**Appendix: Eigenvalue error of a pseudopotential away from its reference energy**

**1. Premises and conventions**

Hartree atomic units are used in the derivation (ħ = mₑ = e = 1). A dot denotes ∂/∂E at fixed r. A prime on a radial function u denotes ∂/∂r, and a prime on a function of E alone denotes d/dE.

Consider a homonuclear diatomic molecule such as N₂, with a non-overlapping sphere of radius R around each nucleus. The one-electron potential is real, and self-consistent changes of it are excluded. Inside each sphere the potential is spherical and may depend on l. One channel, with angular momentum l and m = 0 about the bond axis, has either the all-electron potential V_A(r) or the pseudopotential V_P(r). Everything else is identical in the two problems: the region outside the spheres and all other channels inside them. This common part is called the exterior.

A σ state is even (σg) or odd (σu) under inversion. Its radial function in the selected channel is therefore the same in both spheres up to a sign. Write this component of the wavefunction as [u(r)/r]Y_l0 and define

Q = ∫₀ᴿ u² dr,
P = half the norm contained in the exterior,
N = Q + P.

N is thus half the norm of the whole state, that is, the norm per atom.

The subscripts A and P on other quantities mean all-electron and pseudo. The logarithmic derivatives at R are x_A(E) and x_P(E) for the regular interior solutions, and y(E) for the exterior solution of the chosen parity that decays at infinity. All three are assumed finite and smooth in an energy interval that contains the reference energy E₀ and the two eigenvalues to be compared, E_A and E_P.

**2. Energy slope of the interior solution**

In the selected channel

−½u″ + [l(l+1)/(2r²) + V(r) − E]u = 0.

Differentiation with respect to E gives

−½u̇″ + [l(l+1)/(2r²) + V(r) − E]u̇ = u.

Multiply the second equation by u, the first by u̇, and subtract. The potential terms cancel:

−½(u u̇″ − u̇ u″) = u²,
d/dr (u u̇′ − u̇ u′) = −2u².

The regular solution and its energy derivative make the bracket vanish at r = 0. Integration from 0 to R gives

u(R)u̇′(R) − u̇(R)u′(R) = −2Q.

Since x = u′(R)/u(R), the left side equals u(R)² dx/dE. Hence

dx/dE = −2q, with q = Q/u(R)².   (1)

The ratio q does not depend on the normalisation of u. Equation (1) holds separately for V_A and V_P.

**3. Energy slope of the exterior solution**

Let ψ be the exterior solution at energy E. Its selected component has the value u(R) at each sphere, up to the parity sign. All other components continue smoothly into the spheres and are regular there. Differentiating (H − E)ψ = 0 gives (H − E)ψ̇ = ψ, so that over the exterior

∫[ψ(H − E)ψ̇ − ψ̇(H − E)ψ] = ∫ψ² = 2P.

The potential terms cancel on the left. Green's theorem turns the kinetic terms into surface terms. The surface at infinity contributes nothing because ψ decays. For every unselected channel, the terms from the two sides of each sphere cancel because value and slope are continuous. The selected channel remains. The normal pointing out of the exterior is directed towards the nucleus, which reverses the sign of −½, so each sphere contributes

+½[u(R)u̇′(R) − u̇(R)u′(R)] = ½u(R)² dy/dE.

The factors 1/r in the wavefunction drop out of this antisymmetric combination. The two equal contributions add up to 2P, and therefore

dy/dE = +2p, with p = P/u(R)².   (2)

**4. Matching the two regions**

An eigenvalue is an energy at which value and slope join at R:

x_A(E_A) = y(E_A),  x_P(E_P) = y(E_P).   (3)

Define F(E) = x_P(E) − y(E). By (1) and (2),

F′(E) = −2n_P(E), with n_P = q_P + p = N_P/u(R)².   (4)

The pseudo eigenvalue satisfies F(E_P) = 0. At the all-electron eigenvalue, the first condition in (3) replaces y(E_A) by x_A(E_A):

F(E_A) = x_P(E_A) − x_A(E_A) ≡ δ(E_A).

The mean-value theorem supplies an energy ξ between E_A and E_P with

0 − δ(E_A) = −2n_P(ξ)(E_P − E_A).

Thus

E_P − E_A = δ(E_A)/[2n_P(ξ)].   (5)

No expansion has been made up to this point.

**5. Expansion about the reference energy**

The pseudopotential is constructed so that δ(E₀) = 0. Put ε = E_A − E₀ and Δq = q_P(E₀) − q_A(E₀). Equation (1) gives δ′(E₀) = −2Δq. With

D₂ = d²(x_P − x_A)/dE² at E₀,

Taylor's theorem gives

δ(E_A) = −2Δq ε + ½D₂ε² + O(ε³).   (6)

The limit ε → 0 is taken through a family of exteriors for which n_P and its energy derivative stay bounded. Since n_P ≥ q_P > 0, equation (5) shows that E_P − E_A is at most of order ε. Replacing n_P(ξ) by n_P(E_A) then changes the denominator by at most that order.

*Core norm not conserved.* The leading term of (6) inserted in (5) gives

E_P − E_A = −(Δq/n_P)ε + O(ε²).

Scale the core functions at E₀ and the molecular state to a common value u(R). Then Δq = ΔQ/u(R)² and n_P = N_P/u(R)², where ΔQ is the pseudo minus all-electron core norm. The result is

**E_P − E_A = −(ΔQ/N_P)(E_A − E₀) + O(ε²).**   (7)

The norm in (7) is that of the pseudo state. To first order in ΔQ it may be replaced by the all-electron norm N_A, since N_P − N_A is itself of order ΔQ as ε → 0.

*Core norm conserved.* Now Δq = 0 and the linear term vanishes. Equation (5) shows that E_P − E_A is of order ε², and

**E_P − E_A = u(R)² D₂ (E_A − E₀)²/(4N) + O(ε³).**   (8)

Here N may be either norm: q_P − q_A = −½δ′ is of order ε, so the choice affects (8) in order ε³. Equation (1) also gives D₂ = −2 d(q_P − q_A)/dE at E₀. The remaining error therefore measures how differently the two core norms change with energy.

The leading terms differ in symmetry. For ΔQ > 0, (7) moves levels on both sides of E₀ towards it. Equation (8) moves them all in the direction given by the sign of D₂.

**6. Numerical illustration: σ levels of a model N₂**

The model has two equal centres at an assumed distance d = 1.1 Å, with spheres of assumed radius R = 0.5 Å. The s channel inside each sphere has a square well, and the potential is zero everywhere else. The reference energy is the s level of a single centre, with an assumed binding energy of 19 eV, so E₀ = −19 eV. The results belong to this model and not to the real molecule.

With κ = √(−2E), the exterior solution is

ψ = exp(−κr₁)/r₁ ± exp(−κr₂)/r₂,

where the upper sign is σg and the lower sign σu. The spherical average of the second term about centre 1 is regular at r₁ = 0, solves the free equation and equals exp(−κd)/d at the centre. It is therefore exp(−κd) sinh(κr)/(κrd), and up to a constant factor

u(r) = exp(−κr) ± exp(−κd) sinh(κr)/(κd).

Then y(E) = u′(R)/u(R).

For a well of depth V, let k = √[2(E + V)]. The all-electron interior has u ∝ sin(kr) and x_A = k cot(kR). Two pseudopotentials are compared:

- *Plain well:* x_P = k cot(kR), with a depth that reproduces x_A(E₀).
- *Well with shell:* a term gδ(r − R), placed just inside the sphere, adds 2g to the logarithmic derivative, so x_P = k cot(kR) + 2g. The depth is fixed by q_P(E₀) = q_A(E₀), and then g by x_P(E₀) = x_A(E₀). The added constant leaves (1) unchanged.

At E₀ the condition for a single centre is x_A = −κ. The root with π < kR < 2π gives the all-electron function one node inside the sphere, and its depth is 390 eV. Both pseudo functions are taken with 0 < kR < π and have no node there. The plain well has depth 84.1 eV and Δq = 0.216 a₀. The well with shell has depth 63.3 eV, g = −0.469 atomic units and D₂ = −0.292 atomic units.

Solving (3) numerically for both parities gives the all-electron levels

σg: E_A = −23.95 eV
σu: E_A = −12.33 eV

The errors E_P − E_A follow from the roots of (3), and their leading terms from (7) and (8), with the norm ratio n_P taken at E_A:

Plain well, σg: roots 0.869 eV; equation (7) 1.01 eV
Plain well, σu: roots −1.39 eV; equation (7) −1.13 eV
Well with shell, σg: roots −0.0718 eV; equation (8) −0.0752 eV
Well with shell, σu: roots −0.128 eV; equation (8) −0.119 eV

The plain well raises σg and lowers σu, which compresses their splitting. The norm-conserving well lowers both levels, and its error is smaller in magnitude for each.

The energy E is varied in the plot of δ(E) = x_P − x_A for both pseudopotentials, with R = 0.5 Å, E₀ = −19 eV and the well parameters held fixed; the marked levels E_A are those for d = 1.1 Å. The curve of the plain well crosses zero at E₀, whereas that of the well with shell only touches zero there and is negative on both sides. By (5), the sign of δ at each marked level is the sign of its error.

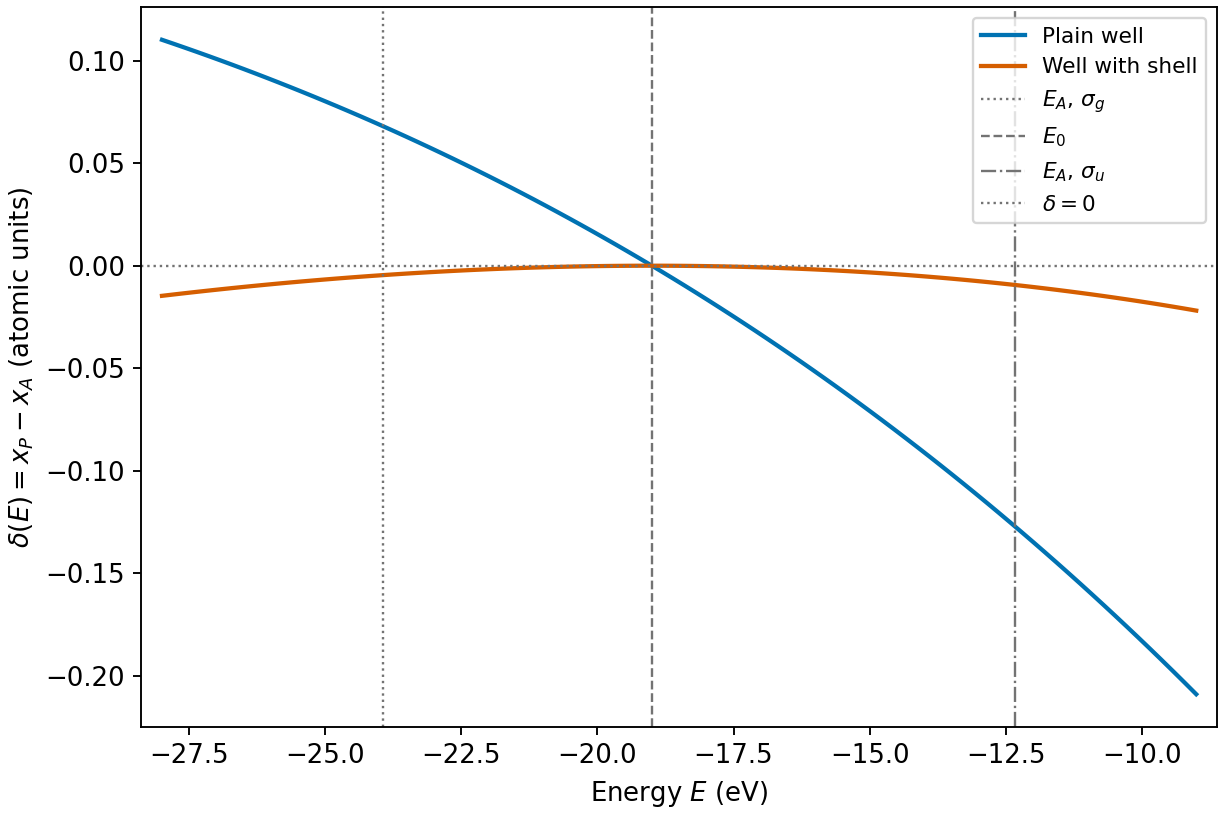

Increasing the distance to an assumed 2.5 Å brings the σg level closer to E₀. The ratio of the error from the roots to the leading term is then 0.9968 for the plain well and 0.9990 for the well with shell, which confirms the coefficients of (7) and (8) in this model.